# Find the beam angle

An oblique ion beam erodes a surface in a model with yield $Y(\varphi)\propto(\cos\varphi)^{-1.9}\exp[-0.6(\sec\varphi-1)]$, where $\varphi$ is the local incidence angle. The yield constants are model choices, not measurements. At slope $s$,

$$V(s)\propto(\cos\theta+s\sin\theta)\,Y(\theta-\arctan s).$$

The flux is withheld. Determine the beam angle $\theta$, measured from the mean surface normal, to the nearest 5°.

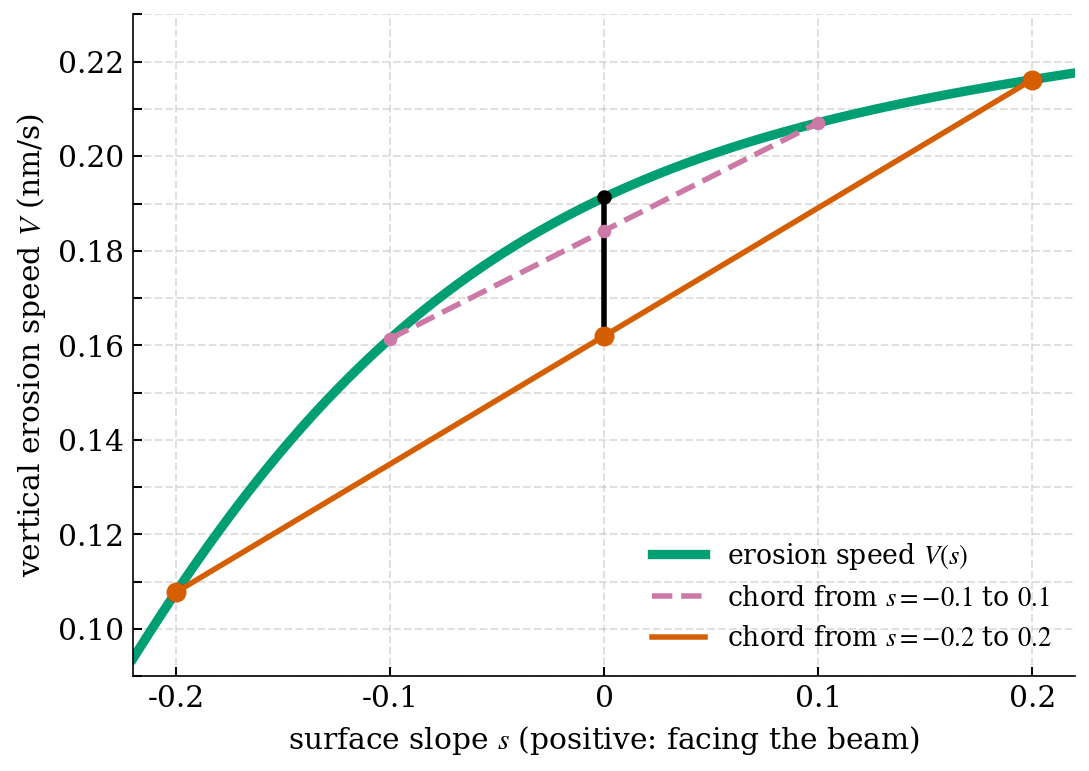

## Line of reasoning

The unknown flux scales the whole green curve, so use a ratio that it cannot change: the tangent slope at $s=0$ divided by the height of the black point. Differentiating $\ln V$ gives

$$\frac{V'(0)}{V(0)}=\tan\theta\,(0.6\sec\theta-0.9).$$

The two chords supply the tangent. From their end points, the pink one rises at about 0.23 nm/s per unit slope, the orange one at about 0.27. For symmetric chords the leading error grows as the square of the width, so the orange error is four times the pink. Extrapolating to zero width:

$$V'(0)\approx0.23-\frac{0.27-0.23}{3}\approx0.217\ \text{nm/s}.$$

Now divide by the black point's height. The formula offers 0.52 at 60°, 1.11 at 65° and 2.35 at 70°; your quotient selects **65°**.